Dear colleague,

When a Cl₂ molecule needs two randomly placed empty sites to chemisorb, the empty fraction of the surface falls at long times as the inverse of the dose. Near saturation, a tenfold reduction of that fraction therefore costs you about ten times the exposure.

## The model and its scale

I take a flat surface with $N$ equivalent sites per unit area, each able to hold one Cl atom. A fraction $\theta$ is filled and $u=1-\theta$ is empty. My premises are these:

1. The gas is ideal and Maxwellian at temperature $T$ and constant pressure $p$, so molecules of mass $m$ arrive with the Hertz–Knudsen flux $F=p/\sqrt{2\pi m k_BT}$.
2. Each molecule probes two sites. If both are empty, it dissociates and fills them with probability $S_0$, the initial sticking coefficient. Otherwise it returns to the gas.
3. The adatoms are reshuffled between arrivals, so the two sites are empty independently, with joint probability $u^2$.
4. The surface starts empty, nothing desorbs, and no silicon is removed during the exposure.

The quantities $t$, $F$, $N$ and $S_0$ contain two dimensions, time and area, so they form two dimensionless groups, $Ft/N$ and $S_0$. Counting two atoms per bound molecule gives

$$N\frac{d\theta}{dt}=2S_0F(1-\theta)^2,$$

which merges the groups into one dose,

$$x=kt,\qquad k=\frac{2S_0F}{N}.$$

The rate equation becomes $du/dx=-u^2$, or $d(1/u)/dx=1$. With $u=1$ at the start,

$$u=\frac{1}{1+x},\qquad \theta=\frac{x}{1+x}. \tag{1}$$

To reach a coverage $1-\varepsilon$ you need the dose

$$X=\frac1\varepsilon-1. \tag{2}$$

For your Cl₂ on Si(100) I use $T$ = 300 K, $p$ = 0.1 Pa and $m$ = 70.9 amu, with an assumed site density $N$ = 7 × 10¹⁴ cm⁻² and an assumed $S_0$ = 0.5. All the numbers that follow belong to this model surface. The flux is 1.81 × 10¹⁷ cm⁻² s⁻¹, and $k$ = 258 s⁻¹.

## Small and large dose

Expanding (1) as a geometric series on either side of $x=1$ gives

$$\theta=x-x^2+O(x^3)\quad(x\ll1),\qquad u=\frac1x-\frac1{x^2}+O(x^{-3})\quad(x\gg1).$$

The identity $\theta(1/x)=1-\theta(x)$ maps one regime onto the other. The crossover is its fixed point $x=1$, where the initial tangent meets full coverage and the surface is half filled. You reach it after 3.87 ms.

By (1), the leading term $x$ overshoots $\theta$ by the fraction $x$, and the leading term $1/x$ overshoots $u$ by the fraction $1/x$. With a relative tolerance of 0.1, you may treat the uptake as linear before 0.387 ms and use the inverse-dose tail after 38.7 ms.

For comparison, replace premise 3 by sites bound into fixed pairs that fill together. The partner of an empty site is then empty too, so $d\theta/dx=1-\theta$. This first-order law gives $\theta_1=1-e^{-x}$, with the same initial slope, and needs the dose $\ln(1/\varepsilon)$.

At small dose the two laws differ by $\theta_1-\theta=x^2/2+O(x^3)$. Their gap is largest where the slopes agree, $e^{-x}=(1+x)^{-2}$, whose positive root is $x$ = 2.51. A coverage measurement at 9.74 ms thus separates them by 0.204 of a monolayer. The required doses diverge from each other as the target tightens:

| $\varepsilon$ | $X$ | $\ln(1/\varepsilon)$ | Ratio | Second-order time (ms) | First-order time (ms) |
|---|---|---|---|---|---|
| 0.1 | 9 | 2.30 | 3.91 | 34.9 | 8.92 |
| 0.01 | 99 | 4.61 | 21.5 | 384 | 17.8 |
| 0.001 | 999 | 6.91 | 145 | 3870 | 26.8 |

Below I take $\varepsilon$ = 0.01 as the working target.

You can read $u$ from a signal proportional to coverage without knowing its saturated value. Doubling the dose raises the signal by the fraction

$$g=\frac{\theta(2x)}{\theta(x)}-1=\frac{1}{1+2x},$$

so the empty fraction before doubling is $u=2g/(1+g)$. For small $g$, the part still missing is twice the gain you see. The first-order law gives $u=g$ instead.

The sensitivity to dose is $d\ln\theta/d\ln x=u$. If your removal step takes off an amount proportional to $\theta$, a small relative variation of flux across the wafer appears in the etch per cycle multiplied by $\varepsilon$. The fraction of impacts that lead to binding during the pulse is $N\theta/(2Ft)=S_0\varepsilon$, or 0.500 percent at the working target.

## Pressure, sticking, temperature and starting coverage

Restoring the dimensions in (2) gives the exposure

$$p\,t=\frac{N\sqrt{2\pi mk_BT}}{2S_0}\left(\frac1\varepsilon-1\right),$$

which is 0.0384 Pa s at the working target. Pressure, site density and sticking enter as pure powers, so under these premises they have no crossover apart from $x=1$. Since $S_0\le1$, no choice of sticking brings the time below $NX/(2F)$ = 0.192 s at this pressure.

Temperature has a crossover if you let $S_0=S_*e^{-E/k_BT}$, with a constant prefactor $S_*$ and barrier $E$. At fixed pressure,

$$\frac{d\ln k}{d\ln T}=\frac{E}{k_BT}-\frac12 .$$

Heating speeds the uptake for barriers above $k_BT/2$ = 12.9 meV. For smaller barriers the falling flux wins and heating slows it.

If the previous cycle leaves a random coverage $\theta_0<1-\varepsilon$, integrating $d(1/u)/dx=1$ gives the required dose $1/\varepsilon-1/(1-\theta_0)$. The saving is $\theta_0/(1-\theta_0)=\theta_0+\theta_0^2+\dots$, whatever the target. To halve the dose you need $1-\theta_0=2\varepsilon/(1+\varepsilon)$, a starting coverage of 0.980 at the working target.

## The limit of immobile adatoms

To isolate the role of premise 3, put the sites on an infinite chain and forbid hopping. Let each empty pair of neighbours fill at the rate $k/2$. Every site belongs to two pairs, so the initial slope is again $k$.

Let $P_n$ be the probability that $n$ given consecutive sites are all empty. Such a run is destroyed through any of its $n-1$ inner pairs, or through either of two end pairs, which need one more empty site:

$$\frac{dP_n}{dx}=-\frac12\left[(n-1)P_n+2P_{n+1}\right].$$

The substitution $P_n=e^{-(n-1)x/2}u$ fits the empty start and reduces all these equations to $du/dx=-e^{-x/2}u$. Hence

$$u=\exp\left[-2\left(1-e^{-x/2}\right)\right].$$

At small dose $\theta=x-\tfrac34x^2+O(x^3)$, which lies above (1). At large dose $u=e^{-2}\left(1+2e^{-x/2}+\dots\right)$ while $P_2$ vanishes, so the remaining empty sites are isolated and cannot be filled.

The chain falls behind (1) at $x$ = 5.50, or 21.3 ms, and stops at an empty fraction of 0.135. That misses all three targets in the table. In this geometry the inverse-dose tail depends on the reshuffling, which I restore for the rest of this letter while changing the other premises one at a time.

## An admixture of atoms

Add a flux $F_1$ of Cl atoms, each of which sticks with probability $S_1$ on a single empty site and removes no adatoms. The new group is $a=S_1F_1/(2S_0F)$, and

$$\frac{du}{dx}=-u^2-au .$$

The two channels contribute equally at $u=a$. The equation is linear in $1/u$, namely $d(1/u)/dx=1+a/u$. Its solution, and the dose $x_\varepsilon$ needed to reach the target, are

$$u=\frac{a}{(1+a)e^{ax}-1},\qquad x_\varepsilon=\frac1a\ln\frac{1+a/\varepsilon}{1+a}. \tag{3}$$

For $a\ll\varepsilon$, expanding the logarithm gives

$$x_\varepsilon=X\left[1-\frac{a(1+\varepsilon)}{2\varepsilon}+\dots\right].$$

For $a\gg\varepsilon$ the dependence on the target becomes logarithmic:

$$a\,x_\varepsilon=\ln\frac{a}{\varepsilon(1+a)}+\frac{\varepsilon}{a}+\dots$$

For $a\gg1$ this reduces to $\ln(1/\varepsilon)-(1-\varepsilon)/a$, the first-order law with a small saving from the molecules.

The crossover in the required dose lies at $a\approx\varepsilon$, so atoms that contribute little to the initial slope can control the finish. With an assumed $S_1$ = 0.5, the condition $a=\varepsilon$ corresponds to a flux ratio $F_1/F$ = 0.0200. An assumed flux ratio of 0.1 gives $a$ = 0.0500, and (3) shortens the pulse from 0.384 s to 0.135 s.

## Recombinative desorption

Now let adatoms leave in pairs, lowering the coverage at the rate $k_d\theta^2$. With $b=\sqrt{k_d/k}$,

$$\frac{d\theta}{dx}=(1-\theta)^2-b^2\theta^2 .$$

The ratio $y=\theta/(1-\theta)$ obeys $dy/dx=1-b^2y^2$, so $y=\tanh(bx)/b$. The target corresponds to $y=X$, which gives

$$\theta=\frac{\tanh bx}{b+\tanh bx},\qquad x_\varepsilon=\frac{\operatorname{artanh}(bX)}{b}. \tag{4}$$

Equation (1) is recovered for $bx\ll1$, and the coverage levels off beyond $x\approx1/b$ at $\theta_\infty=1/(1+b)$. For small $b$ the residual empty fraction is $b-b^2+\dots$, and for large $b$ the coverage is $1/b-1/b^2+\dots$. The two regimes meet at $b=1$.

For $bX\ll1$ the required dose is

$$x_\varepsilon=X\left(1+\tfrac13b^2X^2+\dots\right).$$

It diverges logarithmically as $bX\to1$, and beyond that point the target is out of reach. Because $b\propto p^{-1/2}$, you can no longer trade pressure for time at fixed $pt$: the target requires $k>k_dX^2$.

An assumed $k_d$ = 0.001 s⁻¹ gives $b$ = 0.00197 and lengthens the pulse for the working target by 1.3 percent. The target $\varepsilon$ = 0.001 is then unreachable at your pressure and needs more than 0.387 Pa.

## A finite charge of gas

Finally, let a single charge of gas, well mixed at fixed $T$ in a volume $V$ with inert walls, feed a surface of area $A$. I evaluate $p$ and $k$ at the start of the pulse. The number of Cl atoms supplied per site is

$$r=\frac{2pV}{k_BT\,NA},$$

and conservation of atoms lowers the flux by the factor $1-\theta/r$. The rate equation is $d\theta/dx=(1-\theta)^2(1-\theta/r)$, so the target requires $r>1-\varepsilon$. Writing $s=r-1$ for the excess and using partial fractions for $s\ne0$,

$$x_\varepsilon=\int_\varepsilon^1\frac{r\,du}{u^2(s+u)}=\frac{r}{s}X-\frac{r}{s^2}\ln\frac{s+\varepsilon}{r\varepsilon}. \tag{5}$$

For a large supply,

$$x_\varepsilon=X+\frac{X-\ln(1/\varepsilon)}{r}+O(r^{-2}).$$

At $r=1$ the gas and the empty sites run out together. The integrand becomes $u^{-3}$, and $x_\varepsilon=(\varepsilon^{-2}-1)/2$. Expanding the integrand in $s$ adds $s(u^{-3}-u^{-4})$, so for $|s|\ll\varepsilon\ll1$,

$$x_\varepsilon\approx\frac{1}{2\varepsilon^2}\left(1-\frac{2s}{3\varepsilon}\right).$$

For $\varepsilon\ll s\ll1$, equation (5) gives $x_\varepsilon\approx1/(s\varepsilon)$ instead. These two leading terms meet at $s=2\varepsilon$.

With $V$ = 0.02 m³ and $A$ = 700 cm², you have $r$ = 1.97, and the working target takes 0.747 s. Shrinking the volume to 0.0101 m³ makes $r=1$ and stretches the time to 19.4 s.

## Tolerances on the dose law

Suppose you want (2) to give the dose within a small fraction $\delta$. To leading order in $\delta$ and $\varepsilon$, the corrections to (3), (4) and (5), each taken alone, require

$$a\lesssim2\delta\varepsilon,\qquad b\lesssim\sqrt{3\delta}\;\varepsilon,\qquad r\gtrsim\frac1\delta .$$

The required gas supply is independent of the target at this order. The permitted atom flux shrinks in proportion to $\varepsilon$, and the permitted desorption constant $k_d=b^2k$ shrinks as $\varepsilon^2$.

The plot below shows the required dose against the target $\varepsilon$ for (2) and the first-order law, together with (3) at $a$ = 0.0500, (4) at $b$ = 0.00197, and the finite charge at $r$ = 1.97 and $r=1$. As the target tightens, the atoms bend the $1/\varepsilon$ growth of (2) down to a logarithmic one, while desorption hardly matters until it turns the curve upward near $\varepsilon\approx b$. The larger charge of gas costs you a factor that tends to a constant, whereas $r=1$ steepens the growth to $\varepsilon^{-2}$.

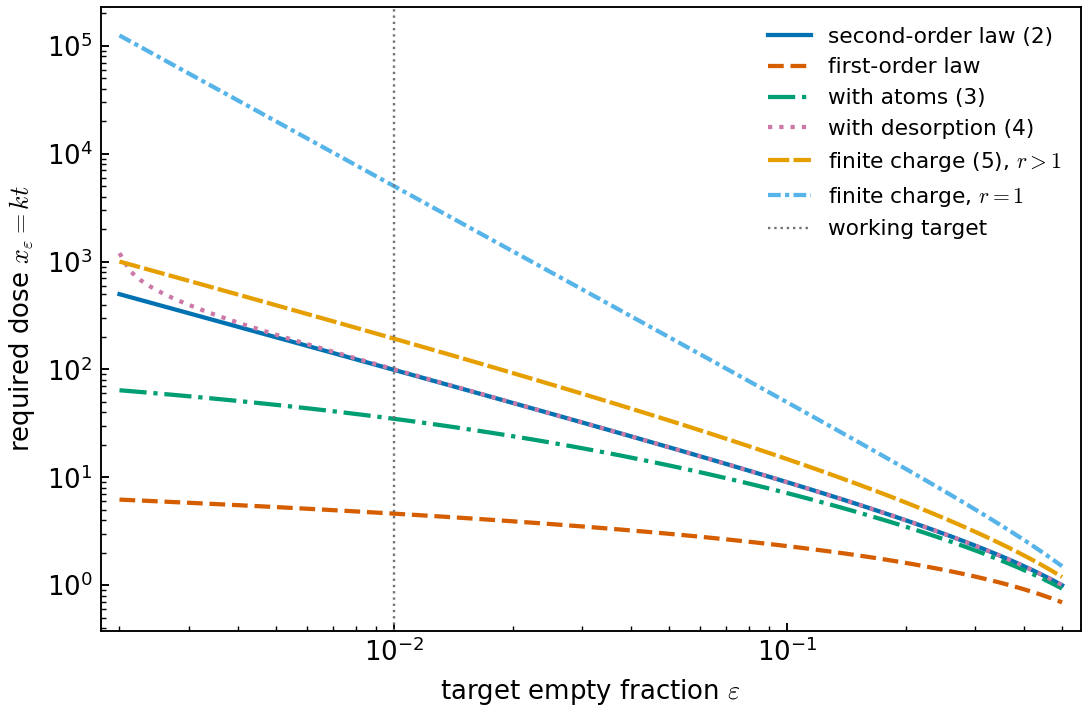

